When volume is not conserved: square-root ripening of GaN islands that lose material

GaN islands on nitrided sapphire, annealed at 950 °C without fresh supply, exchange material through the vapour. Large islands grow and small ones vanish. If the islands' total volume is conserved, the late stage obeys three laws: the square of the critical radius rises linearly in time, the largest island has twice the critical radius, and the island density eventually falls as t^(−3/2). Conservation is the assumption examined here. Suppose that part of the GaN released by shrinking islands leaves with the gas stream. The first two laws then survive, and the density law changes.

1. Premises

All islands have the same shape. An island of radius r has volume ωr³, with ω a shape constant. The vapour is uniform, its stored amount of material is constant, and every island obeys

dr/dt = A(1/rc − 1/r).

Here rc is the critical radius, at which an island neither grows nor shrinks. A is taken as constant during the anneal. Islands do not merge, and no new ones form.

Late stage means a scaled state: the distribution of u = r/rc no longer changes, while rc grows. Let N be the number of islands per substrate area and S(u) the fraction with scaled radius above u. In the scaled state N ∝ rc^(−β), with a constant β > 0 still to be found. Two further premises select the state: S reaches zero at a finite u, and it does so faster than any power of the distance to that end.

2. The growth law without a volume balance

Use s = ln rc as the clock and define κ = A/(rc drc/dt), a positive constant in the scaled state. The rate law becomes

du/ds = v(u) = κ(1 − 1/u) − u = −(u² − κu + κ)/u.

The number of islands above u is N S(u). It changes as islands cross u, so d(NS)/ds = N v F, where F = −dS/du is the distribution of u. With dN/ds = −βN this gives

(1/S) dS/du = β/v(u).

S decreases with u, so v must be negative wherever islands exist. Three cases follow.

• κ < 4: v has no zero, and S stays positive at every finite u. There is no largest island.
• κ > 4: S ends at the lower zero of v. That zero is simple, so S vanishes there as a power.
• κ = 4: v = −(2 − u)²/u has a double zero at u = 2, and S vanishes there faster than any power.

The premises select κ = 4. Hence rc drc/dt = A/4, and with rc = rc0 at t = 0

rc² = rc0² + At/2, largest radius = 2rc.

Volume conservation has not been used. Integrating the equation for S, with S(0) = 1, gives

S = [(1 + x) e^(−x)]^β, x = u/(2 − u).

This holds for any positive β.

3. Where conservation enters

The island volume per substrate area is

V = ωN rc³ M3, M3 = ∫₀² u³F du.

M3 is constant in the scaled state, so V ∝ rc^(3−β). Conserved volume requires β = 3. The density then falls as rc^(−3), which becomes t^(−3/2) once At/2 is much larger than rc0².

The assumption therefore fixes one number, β. To drop it, the balance between shrinking and growing islands has to be written out.

4. The balance with a loss

An island's volume changes at the rate 3ωr² dr/dt = 3ωA rc(u² − u). Islands with u < 1 release material, and those with u > 1 take it up. Per substrate area,

release = 3ωA N rc J₋, J₋ = ∫₀¹ (u − u²)F du,
uptake = 3ωA N rc J₊, J₊ = ∫₁² (u² − u)F du.

The loss model is that a constant fraction p of the release leaves with the gas stream and the rest is taken up by growing islands:

J₊ = (1 − p)J₋.

The rate law for each island is unchanged. The loss acts through the vapour, whose composition sets rc.

Integrate by parts and change the variable to x, using u = 2x/(1 + x) and du = 2dx/(1 + x)². The point u = 1 corresponds to x = 1, and

J₋ = 2∫₀¹ (1 − 3x)(1 + x)^(β−3) e^(−βx) dx,
J₊ = 2∫₁^∞ (3x − 1)(1 + x)^(β−3) e^(−βx) dx.

For β = 3 the function (1 − 3x)e^(−3x) is the derivative of x e^(−3x). Both integrals then equal 2e^(−3), so release equals uptake and p = 0, as conservation demands.

5. The first correction

Write β = 3 + q, so that V ∝ rc^(−q). Since (1/rc) drc/dt = A/(4rc²), the volume changes at the rate

dV/dt = −qVA/(4rc²) = −(q/4)ωA N rc M3.

The loss model gives the same rate as −p times the release, −3pωA N rc J₋. Equating the two yields

q = 12p J₋/M3.

J₋ and M3 depend on β, but q is already proportional to p. To first order in p both can be taken at β = 3. There J₋ = 2e^(−3), and integration by parts gives

M3 = 24∫₀^∞ x²/(1 + x) e^(−3x) dx.

Splitting x²/(1 + x) into x − 1 + 1/(1 + x) leads to

M3 = 24[e³E₁(3) − 2/9] = 0.9567,

where E₁(z) is the integral of e^(−y)/y from z to infinity. The first correction is therefore

q = Cp, C = e^(−3)/[e³E₁(3) − 2/9] = 1.249.

In terms of the critical radius,

N = N0 (rc/rc0)^(−3−Cp),

with N0 the density at t = 0. Once At/2 is much larger than rc0², the density falls as t^(−3/2 − Cp/2). The remaining volume is V/V0 = (rc/rc0)^(−Cp), where V0 is the volume at t = 0. Thus the fractional loss of volume equals the fractional shortfall of the density against the conserved law, when both start from the same N0 and rc0 in their own scaled states.

6. Size of the correction for the GaN islands

Take an anneal of 600 s at 950 °C. The model parameters are an assumed rate constant A = 4 nm²/s, an assumed initial critical radius of 20 nm, an assumed initial density of 10¹⁰ cm⁻² and an assumed loss fraction p = 0.1. The results below belong to this model.

Step 1, radius. The growth law gives rc = 40 nm at the end of the anneal and a largest island radius of 80 nm. Both values are the same with and without the loss.

Step 2, exponent. The first correction is q = 0.125. The long-time density exponent changes from −3/2 to −1.562.

Step 3, density. Conserved volume would leave 1.25 × 10⁹ islands per cm². With the loss, the first-order exponent leaves 1.15 × 10⁹ per cm², a shortfall of 8.29 %. The islands have lost the same percentage of their volume.

The balance J₊ = (1 − p)J₋ can also be solved for β without expanding in p. Two further assumed loss fractions show how the first-order exponent compares with that solution:

p = 0.05: first-order q = 0.0625, full q = 0.0645; density shortfall 4.24 % and 4.37 %.

p = 0.1: first-order q = 0.125, full q = 0.134; density shortfall 8.29 % and 8.84 %.

p = 0.2: first-order q = 0.250, full q = 0.287; density shortfall 15.9 % and 18.1 %.

In all three cases the full balance gives the larger exponent.

7. What the mean radius shows

The mean scaled radius is

M1 = ∫₀² S du = 2∫₀^∞ (1 + x)^(β−2) e^(−βx) dx.

It equals 8/9 for β = 3. Because (1 + x)e^(−x) is below 1 for positive x, a larger β lowers S at every u between 0 and 2. The mean radius therefore becomes a smaller fraction of rc.

For p = 0.1 the full balance gives M1 = 0.8772. The square of the mean radius still rises linearly in time, with slope M1²A/2. That slope is 2.6 % below its value for conserved volume. The slope of the squared largest radius, 4rc², remains 2A.

8. Worked problem: reading the loss from island counts

Problem. In a scaled state, a plot of ln N against the logarithm of the largest radius is a straight line of slope −3.2. What fraction of the released material is lost?

Solution. The largest radius is 2rc, so the slope is −β and β = 3.2. The first-order formula gives p = (β − 3)/C = 0.160. The full balance needs no root search, because β is known:

p = 1 − J₊/J₋ = 0.145.

Neither A nor the start of the time scale enters this estimate. By contrast, a plot of rc² against time has slope A/2 for every p in this model and carries no information about the loss. To test volume conservation, count the islands as well as measuring their radii.

The conversion of the measured exponent β into a lost fraction p, the last step of the worked problem, is plotted with the first-order formula and with the full balance; no other parameter enters. Both curves start from p = 0 at β = 3, and the first-order formula increasingly overestimates the loss as β grows. The vertical line marks the problem's β = 3.2, where the two readings are 0.160 and 0.145.

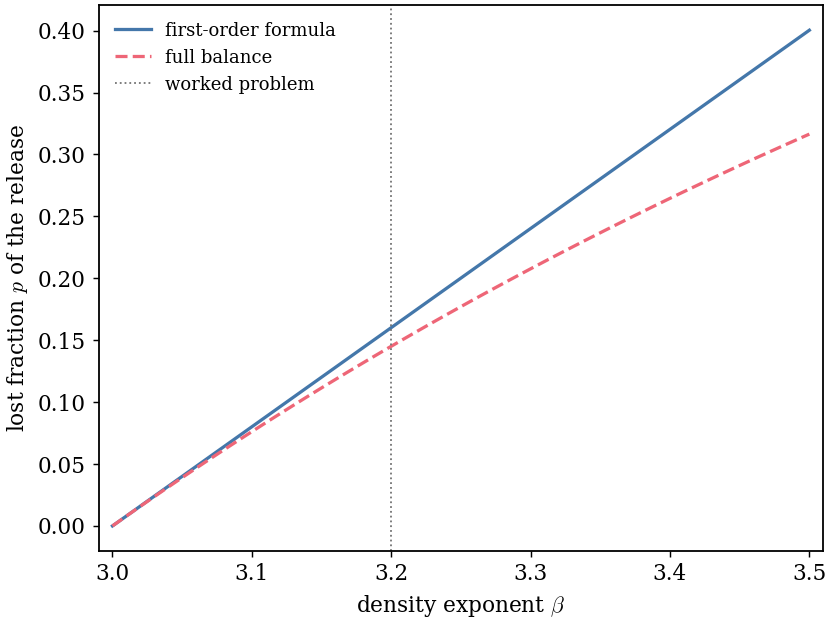

